\section*{Symmetry number from nuclear spin statistics: the standard entropy of methane}

\subsection*{Theorem}

Consider a molecule in a nondegenerate, totally symmetric electronic state, with a rotation--vibration Hamiltonian $H$ that does not contain the nuclear spins $I_i$. Let $G$ be the subgroup of pure permutations (operations without the inversion $E^*$) of its molecular symmetry group, and let $\sigma$ be the order of $G$. For $P$ in $G$ define
\begin{equation}
Z(P)=\mathrm{Tr}\left[P\,e^{-H/kT}\right],\qquad Z=Z(1).
\end{equation}
The trace runs over the rotation--vibration states of one version of the molecule, that is, one set of numbered frameworks connected by feasible motions, without spin and without the Pauli restriction.

If $Z(P)/Z\to0$ at high temperature for every $P\neq1$, then
\begin{equation}\label{eq:theorem}
f_\Gamma\to\frac{d_\Gamma^2}{\sigma},\qquad
\frac{Q}{Z}\to\frac{N_{\rm ns}}{\sigma},\qquad
N_{\rm ns}=\prod_i(2I_i+1).
\end{equation}
Here $f_\Gamma$ is the Boltzmann-weighted fraction of these states that belong to the species $\Gamma$ of $G$, irreducible over the complex numbers and of dimension $d_\Gamma$. $Q$ is the internal partition function of the Pauli-allowed states, spin included, of this version together with all versions obtained from it by permutations. A spherical top meets the condition, and the rotational factor of its $Z$ tends to the classical phase-space integral $Z_{\rm cl}$.

\subsection*{Problem}

Treat $^{12}$CH$_4$ as an ideal gas at $T=298.15$~K and $p^\circ=100$~kPa. The carbon atom has mass $12$~amu and nuclear spin 0; each hydrogen atom has mass $m_{\rm H}=1.0078$~amu and nuclear spin $1/2$.

Model the molecule as a rigid regular tetrahedron with an assumed bond length $b=1.1$~\AA. Its harmonic vibrations are uncoupled from rotation and have the assumed wavenumbers $\tilde\nu_i=2900$, $1500$, $3000$ and $1300$~cm$^{-1}$, with degeneracies $g_i=1$, 2, 3 and 3. The premises of the theorem on the electronic state and on $H$ apply, the two mirror-image versions do not interconvert, and the spin isomers are in equilibrium. By convention the standard entropy omits the term $R\ln N_{\rm ns}$.

\begin{enumerate}
\item[(a)] Find $\sigma$ and bound the relative deviation of $Q$ from $N_{\rm ns}Z/\sigma$ at $T$.
\item[(b)] Find the proportions of the spin isomers at $T$, and in the vibrational ground state at $20$~K.
\item[(c)] Find the standard molar entropy.
\end{enumerate}

\subsection*{Answer}

For this model, (a) $\sigma=12$, and the relative deviation is at most $2.2 \times 10^{-19}$. (b) $A:E:F=5:2:9$ at $T$, and $0.421:0.084:0.495$ at $20$~K. (c) $S^\circ=186.47$~J\,K$^{-1}$\,mol$^{-1}$.

\subsection*{Solution}

\paragraph{Proof of the theorem.}
The projector on species $\Gamma$, with characters $\chi_\Gamma$, is $(d_\Gamma/\sigma)\sum_P\chi_\Gamma(P)^*P$. Its thermal average is
\begin{equation}\label{eq:f}
f_\Gamma=\frac{d_\Gamma}{\sigma}\sum_{P\in G}\chi_\Gamma(P)^*\,\frac{Z(P)}{Z}.
\end{equation}
The Pauli principle requires $P$ to multiply the complete wavefunction by $\epsilon(P)$, the sign of its permutation of the fermion nuclei. Operations containing $E^*$ add no restriction, since both parities are allowed. Permutations outside $G$ lead to other versions. By Frobenius reciprocity, each allowed state of one version extends to one state that obeys the Pauli principle for all permutations, so $Q$ can be computed from one version.

The trace of $e^{-H/kT}$ with the projector $\sigma^{-1}\sum_P\epsilon(P)P$ factorizes into spin and spatial parts:
\begin{equation}\label{eq:Q}
Q=\frac1\sigma\sum_{P\in G}\epsilon(P)\,\chi_{\rm ns}(P)\,Z(P).
\end{equation}
A product spin state contributes 1 to the spin character $\chi_{\rm ns}(P)$ if the nuclei within each cycle of $P$ have equal spin projections, and 0 otherwise. Thus $\chi_{\rm ns}$ has one factor $2I+1$ per cycle, cycles of length one included, and $\chi_{\rm ns}(1)=N_{\rm ns}$. When $Z(P)/Z\to0$, the identity terms of \eqref{eq:f} and \eqref{eq:Q} remain, which proves \eqref{eq:theorem}.

The proof does not use rigidity. For ethane with internal rotation, $G$ is generated by the cyclic permutation of the protons in each methyl group and by the exchange of the two groups, so the same condition gives \eqref{eq:theorem} with $\sigma=3\cdot3\cdot2=18$.

\paragraph{(a) Symmetry number and traces.}
The group $T_d({\rm M})$ of methane consists of the 12 even permutations of the protons and the 12 odd ones combined with $E^*$. An odd permutation alone thus carries one version into its mirror image, and $Q$ counts the states of both. The even permutations form $G$, so $\sigma=12$, $\epsilon=1$ throughout $G$, and $N_{\rm ns}=2^4=16$. The eight three-cycles act as rotations of the framework through $\theta=2\pi/3$, and the three double exchanges as rotations through $\theta=\pi$.

The moment of inertia about any axis through the carbon atom is
\begin{equation}
\mathcal I=\tfrac83m_{\rm H}b^2=5.40 \times 10^{-47}\ \mathrm{kg\,m^2}.
\end{equation}
The rotational energies are $kT\,yJ(J+1)$, with
\begin{equation}
y=\frac{\hbar^2}{2\mathcal IkT}=\frac{7.459\ \mathrm K}{298.15\ \mathrm K}=0.02502.
\end{equation}
A rotation of the framework acts on the molecule-fixed projection of $J$, with character $\sin[(J+\frac12)\theta]/\sin(\theta/2)$. It leaves the $2J+1$ space-fixed projections unchanged. The rotational trace is therefore
\begin{equation}\label{eq:sum}
Z_r(\theta)=\sum_{J=0}^\infty(2J+1)\,\frac{\sin[(J+\frac12)\theta]}{\sin(\theta/2)}\,e^{-yJ(J+1)}.
\end{equation}
Poisson summation over all half-odd integers $s$ gives
\begin{equation}
\sum_s e^{-ys^2}\cos s\theta=\sqrt{\frac\pi y}\sum_{n=-\infty}^{\infty}(-1)^n e^{-(\theta+2\pi n)^2/4y}.
\end{equation}
Since $J(J+1)=s^2-\frac14$ for $s=\pm(J+\frac12)$, applying $-\partial/\partial\theta$ and multiplying by $e^{y/4}/\sin(\theta/2)$ turns the left side into \eqref{eq:sum}. Thus
\begin{equation}\label{eq:poisson}
Z_r(\theta)=Z_{\rm cl}\,e^{y/4}\sum_{n=-\infty}^{\infty}(-1)^n\,\frac{\theta+2\pi n}{2\sin(\theta/2)}\,e^{-(\theta+2\pi n)^2/4y},
\end{equation}
where
\begin{equation}
Z_{\rm cl}=\sqrt\pi\,y^{-3/2}=\frac{8\pi^2(2\pi\mathcal IkT)^{3/2}}{h^3}=448.0
\end{equation}
is the classical integral over all orientations and angular momenta. The limit $\theta\to0$ gives
\begin{equation}\label{eq:zero}
Z_r(0)=Z_{\rm cl}\,e^{y/4}\sum_{n=-\infty}^{\infty}(-1)^n\left(1-\frac{2\pi^2n^2}{y}\right)e^{-\pi^2n^2/y},
\end{equation}
so $Z_r(0)/Z_{\rm cl}\to1$ as $y\to0$. The leading terms of \eqref{eq:poisson} are $n=0$ for $\theta=2\pi/3$ and $n=0,-1$ for $\theta=\pi$:
\begin{equation}
\begin{aligned}
\rho_3&=\frac{Z_r(2\pi/3)}{Z_r(0)}\simeq\frac{2\pi}{3\sqrt3}\,e^{-\pi^2/9y}=1.1 \times 10^{-19},\\
\rho_2&=\frac{Z_r(\pi)}{Z_r(0)}\simeq\pi\,e^{-\pi^2/4y}=4.6 \times 10^{-43}.
\end{aligned}
\end{equation}
Both vanish as $y\to0$.

The full trace is $Z(P)=Z_r(\theta)Z_v(P)$. The vibrational trace $Z_v(P)$ is real, because $P$ transforms the normal coordinates by a real matrix, and $|Z_v(P)|\le Z_v(1)$, because $P$ is unitary. The ratios $Z(P)/Z$ for three-cycles and double exchanges, $r_3$ and $r_2$, therefore obey $|r_j|\le|\rho_j|$, and the condition of the theorem is met.

Both kinds of permutation split the protons into two cycles, so $\chi_{\rm ns}=4$. Equation \eqref{eq:Q} becomes
\begin{equation}\label{eq:QCH4}
Q=\frac{Z}{12}\,(16+32r_3+12r_2)=\frac{16Z}{12}\left(1+2r_3+\tfrac34r_2\right).
\end{equation}
The relative deviation from $16Z/12$ is at most $2|\rho_3|+\frac34|\rho_2|=2.2 \times 10^{-19}$.

\paragraph{(b) Spin isomers.}
With $\omega=e^{2\pi i/3}$, the characters of $G$ are
\begin{center}
\begin{tabular}{c|cccc}
 & $1$ & $4\,(123)$ & $4\,(132)$ & $3\,(12)(34)$\\ \hline
$A$ & 1 & 1 & 1 & 1\\
$E_+$ & 1 & $\omega$ & $\omega^*$ & 1\\
$E_-$ & 1 & $\omega^*$ & $\omega$ & 1\\
$F$ & 3 & 0 & 0 & $-1$\\ \hline
spin & 16 & 4 & 4 & 4
\end{tabular}
\end{center}
By \eqref{eq:theorem}, the fractions $f_\Gamma$ tend to $1/12$, $1/12$, $1/12$ and $9/12$. By character orthogonality, the spin representation contains the species $A$ five times, $E_+$ and $E_-$ once each, and $F$ three times.

By Schur's lemma, a spatial multiplet of species $\Gamma$ forms one allowed state with each spin multiplet of species $\Gamma^*$, and none with the others. If $a_\Gamma$ is the number of those spin multiplets, species $\Gamma$ contributes $a_\Gamma f_\Gamma Z/d_\Gamma$ to $Q$. Counting $E_+$ and $E_-$ together as the isomer $E$, equation \eqref{eq:f} gives
\begin{equation}\label{eq:isomers}
\begin{aligned}
Q_A&=\tfrac{5}{12}Z\,(1+8r_3+3r_2),\\
Q_E&=\tfrac{2}{12}Z\,(1-4r_3+3r_2),\\
Q_F&=\tfrac{9}{12}Z\,(1-r_2).
\end{aligned}
\end{equation}
These add up to \eqref{eq:QCH4}. With the bounds on $r_3$ and $r_2$ at $298.15$~K, the proportions are $A:E:F=5:2:9$.

The vibrational ground state is totally symmetric, so in it $r_j=\rho_j$. At $20$~K, where $y=0.373$, equations \eqref{eq:poisson} and \eqref{eq:zero} give $\rho_3=0.0639$ and $\rho_2=0.00421$. The mole fractions from \eqref{eq:isomers} are then $0.421$, $0.084$ and $0.495$: the $A$ isomer is enriched above $5/16$.

The temperature is varied in the figure, which shows the equilibrium mole fractions from \eqref{eq:isomers} in the vibrational ground state, with $\hbar^2/2\mathcal Ik=7.459$~K held fixed. As $T\to0$ only the $A$ isomer remains, because the level $J=0$ belongs to it. On warming, $\rho_3$ and $\rho_2$ die out, and the fractions of $A$, $E$ and $F$ approach their limits $5/16$, $2/16$ and $9/16$ far below room temperature.

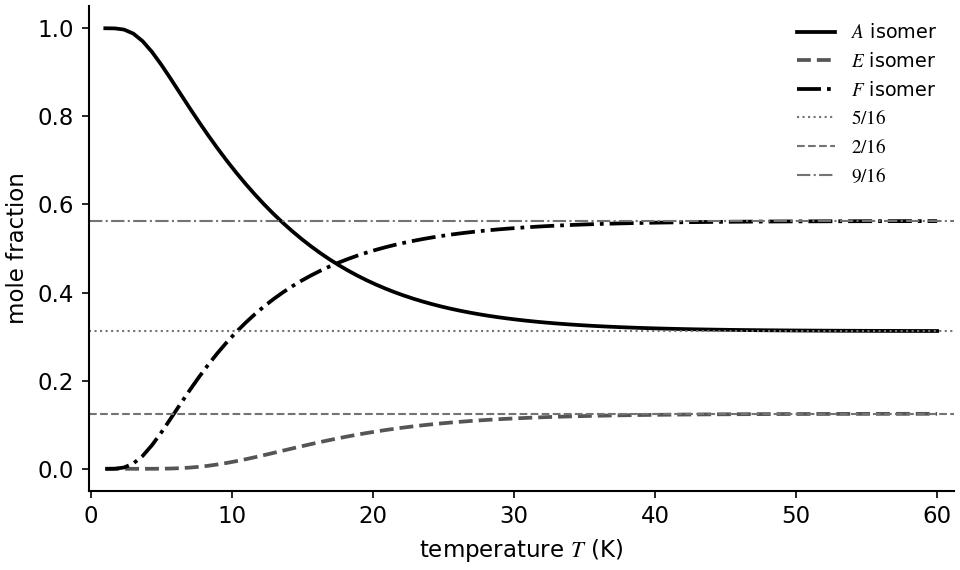

\paragraph{(c) Standard entropy.}
For $N$ molecules of mass $M$ in a volume $V$, Boltzmann statistics and Stirling's formula give the molar entropy
\begin{equation}\label{eq:S}
S=R+R\,\frac{\partial}{\partial T}\left[T\ln\frac{VQ}{N\Lambda^3}\right]_{V,N},\qquad
\Lambda=\frac{h}{\sqrt{2\pi MkT}}.
\end{equation}
Keep the identity term of \eqref{eq:QCH4} and the $n=0$ term of \eqref{eq:zero}, and measure energies from the vibrational ground state:
\begin{equation}
Q=16\,\frac{Z_{\rm cl}\,e^{y/4}}{12}\prod_i\left(1-e^{-x_i}\right)^{-g_i},\qquad x_i=\frac{hc\tilde\nu_i}{kT}.
\end{equation}
The factor $e^{y/4}$ drops out of \eqref{eq:S}, because $Ty$ is constant. Then $S=S_{\rm tr}+S_{\rm rot}+S_{\rm vib}+R\ln16$, with $R=8.3145$~J\,K$^{-1}$\,mol$^{-1}$.

For translation, $M=16.031$~amu gives $\Lambda=0.02525$~nm, and $V/N=kT/p^\circ=41.16$~nm$^3$. Hence
\begin{equation}
S_{\rm tr}=R\left[\ln\frac{kT}{p^\circ\Lambda^3}+\frac52\right]=143.46\ \mathrm{J\,K^{-1}\,mol^{-1}}.
\end{equation}
For rotation,
\begin{equation}
S_{\rm rot}=R\left[\ln\frac{Z_{\rm cl}}{12}+\frac32\right]=42.57\ \mathrm{J\,K^{-1}\,mol^{-1}}.
\end{equation}
As a check on the dropped terms, inserting the level sums \eqref{eq:sum} directly into \eqref{eq:Q} for the vibrational ground state gives $42.57$~J\,K$^{-1}$\,mol$^{-1}$ after $R\ln16$ is subtracted.

For vibration, $x_i=14.0$, $7.24$, $14.5$ and $6.27$, so
\begin{equation}
S_{\rm vib}=R\sum_ig_i\left[\frac{x_i}{e^{x_i}-1}-\ln\left(1-e^{-x_i}\right)\right]=0.44\ \mathrm{J\,K^{-1}\,mol^{-1}}.
\end{equation}
Omitting the spin term $R\ln16=23.05$~J\,K$^{-1}$\,mol$^{-1}$ by the stated convention, the standard entropy of the model is
\begin{equation}
S^\circ=S_{\rm tr}+S_{\rm rot}+S_{\rm vib}=186.47\ \mathrm{J\,K^{-1}\,mol^{-1}}.
\end{equation}
The Pauli principle remains in this value through the symmetry number, which lowers it by $R\ln12=20.66$~J\,K$^{-1}$\,mol$^{-1}$.